QUESTION

Which mix of two harmonics gives the largest DC self-bias in a symmetric capacitive reactor?

I am modelling an oxygen ashing step in a parallel-plate reactor. The wafer lies on the powered electrode, which is driven through a blocking capacitor by

φ(p) = V₁ cos p + V₂ cos 2p, p = ωt.

The sum of the two amplitudes is fixed at V₁ + V₂ = V = 400 V. The discharge is symmetric, yet the second harmonic produces a DC self-bias. How should I split V between the harmonics to make this bias as large as possible, how large does it get, and what does it do to the ion energy at the wafer? Could a different phase between the harmonics do better?

ANSWER

Take V₁ = (2/3)V and V₂ = (1/3)V. The self-bias is then −V/4, and no other split and no other relative phase gives a larger magnitude. The derivation first ties the bias to the two extremes of the waveform, then finds those extremes for every split.

1. Premises and conventions

All potentials are measured from the grounded electrode. The voltage across the blocking capacitor is constant over a period, so the powered electrode sits at φ(p) + η, where the constant η is the self-bias. Both amplitudes are non-negative.

Let U_p ≥ 0 be the voltage by which the plasma lies above the powered electrode, and U_g ≥ 0 the voltage by which it lies above the grounded one. I assume:

(a) The voltage across the plasma bulk is zero.

(b) Each sheath voltage falls to zero at some instant of the period, which means that the floating voltage is neglected.

(c) The sheaths work in opposition: U_g is a non-decreasing function of φ, and U_p is a non-increasing function of φ.

(d) The peak values of U_p and U_g are equal. Call them Û.

2. The bias follows from the extremes of the waveform

By (a), the plasma has a single potential, U_g. The powered electrode lies U_p below it, so

φ(p) + η = U_g − U_p.

When φ has its maximum φmax, premise (c) puts U_g at its peak and U_p at its minimum, which is zero by (b). Hence

φmax + η = Û.

When φ has its minimum φmin, the roles are exchanged:

φmin + η = −Û.

Adding the two equations removes Û:

η = −(φmax + φmin)/2.

A waveform whose positive and negative peaks differ in height therefore produces a bias even though the sheaths have equal peak voltages.

3. The extremes for any split

Write V₂ = sV and V₁ = (1 − s)V with 0 ≤ s ≤ 1.

Maximum: neither cosine exceeds 1, and both equal 1 at p = 0. Since the amplitudes are non-negative, φmax = V₁ + V₂ = V for every s.

Minimum: put x = cos p, so that −1 ≤ x ≤ 1 and cos 2p = 2x² − 1. Then

φ/V = 2s x² + (1 − s)x − s.

The derivative with respect to x is 4s x + 1 − s. Its smallest value on the interval is 1 − 5s, at x = −1. This gives two cases.

Case A, s < 1/5. The derivative is positive throughout, so the minimum is at x = −1:

φmin/V = 2s − (1 − s) − s = 2s − 1.

The bias is

η/V = −(1 + 2s − 1)/2 = −s,

and its magnitude stays below V/5.

Case B, s ≥ 1/5. Completing the square gives

φ/V = 2s [x + (1 − s)/(4s)]² − (1 − s)²/(8s) − s.

The bracket vanishes at x = −(1 − s)/(4s). This point lies between −1 and 0 because 1 − s ≤ 4s. The minimum is therefore

φmin/V = −(1 − s)²/(8s) − s.

4. The best split

Insert the extremes of case B into the bias formula:

η/V = −½ [1 − s − (1 − s)²/(8s)].

Over the common denominator 8s, the bracket has the numerator

8s(1 − s) − (1 − s)² = (1 − s)(9s − 1).

This is non-negative for 1/5 ≤ s ≤ 1, so η ≤ 0 and

|η|/V = (1 − s)(9s − 1)/(16s) = (10 − 9s − 1/s)/16.

Now use (3s − 1)²/s = 9s − 6 + 1/s to rewrite this as

|η|/V = 1/4 − (3s − 1)²/(16s).

The subtracted term is never negative, and it vanishes only at s = 1/3. The largest value in case B is thus 1/4. Case A stays below 1/5, so this is the maximum over all splits:

V₁ = (2/3)V, V₂ = (1/3)V, η = −V/4.

At this split the minimum lies at cos p = −1/2, that is, at p = 2π/3 and p = 4π/3. Its value is φmin = −V/2, so the positive peak is twice as high as the negative peak is deep. The peak sheath voltage is Û = V + η = (3/4)V. The equation at the minimum gives the same value, since −V/2 − V/4 = −(3/4)V.

How much bias is lost if the split misses the optimum? The plot shows |η|/V against s for the waveform V₁ cos p + V₂ cos 2p, with the amplitude sum V held fixed. The magnitude rises linearly up to s = 1/5, passes through a flat maximum at s = 1/3, so that small errors in the split cost little, and falls to zero at s = 1, where only the second harmonic is left.

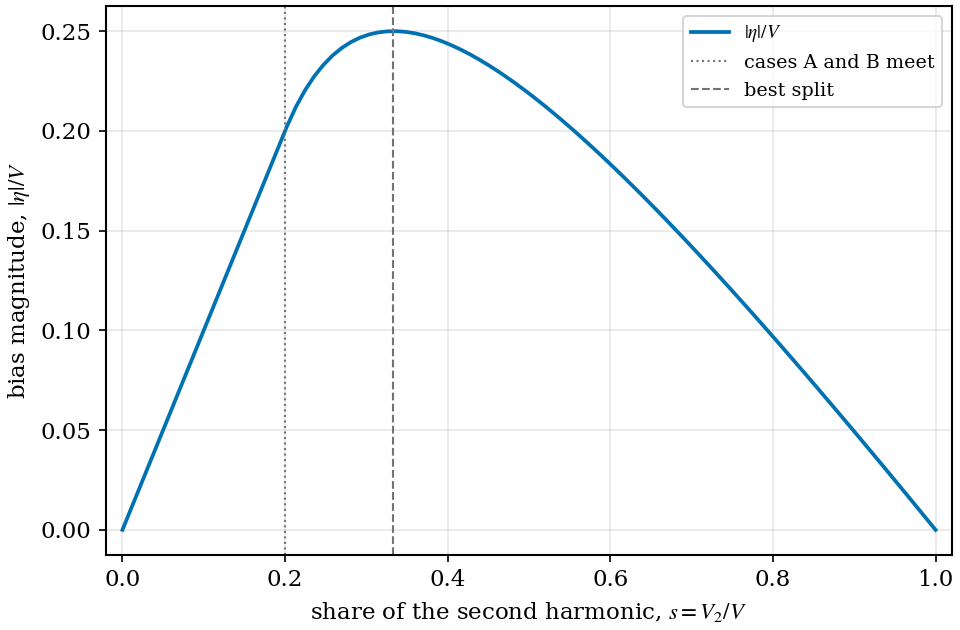

5. Could another phase do better?

Let the second harmonic have any phase θ:

φ(p) = V₁ cos p + V₂ cos(2p + θ).

Take three instants spaced by 2π/3 in p. The three values of the first harmonic add to zero. The second harmonic advances by 4π/3 between these instants, so its three values also add to zero. Hence

φ(p) + φ(p + 2π/3) + φ(p + 4π/3) = 0.

Start at the maximum. The other two values add to −φmax, so at least one of them is no higher than −φmax/2. Therefore φmin ≤ −φmax/2, and

φmax + φmin ≤ φmax/2 ≤ V/2.

Start instead at the minimum. The same argument gives φmax ≥ −φmin/2, and since φmin ≥ −V,

φmax + φmin ≥ φmin/2 ≥ −V/2.

Under premises (a) to (d), the bias formula then gives |η| ≤ V/4 for every phase and every split. The waveform found above reaches this bound, so changing the phase cannot improve on it.

The phase can reverse the bias, however. For θ = π,

V₁ cos p − V₂ cos 2p = −[V₁ cos(p + π) + V₂ cos 2(p + π)].

This is the original waveform turned upside down and shifted in time. Its maximum is V/2 and its minimum is −V at the best split, so η = +V/4.

6. What the bias does to the ions

Average φ + η = U_g − U_p over one period. Both cosines average to zero, which leaves

η = ⟨U_g⟩ − ⟨U_p⟩.

For the ions I add three premises: they are singly charged, they cross the sheaths without collisions, and they respond to the time-averaged field alone. An ion then gains the energy e⟨U_p⟩ on its way to the powered electrode and e⟨U_g⟩ on its way to the grounded one. The difference is

e⟨U_p⟩ − e⟨U_g⟩ = −eη.

With θ = 0 and the best split, ions gain eV/4 more at the wafer than at the grounded electrode. With θ = π they gain eV/4 less.

7. Numbers for your ashing reactor

Apply the model to O₂⁺ ions and V = 400 V, with θ = 0:

First harmonic: V₁ = (2/3)V = 266.7 V
Second harmonic: V₂ = (1/3)V = 133.3 V
Waveform maximum: 400 V
Waveform minimum: −200 V
Self-bias: η = −100 V
Peak voltage of each sheath: Û = 300 V
Extra ion energy gain at the wafer: −eη = 100 eV

Equal amplitudes, s = 1/2, would give a self-bias of -87.5 V from the same amplitude sum. Moving from equal amplitudes to the 2:1 split therefore increases the bias magnitude by 12.5 V.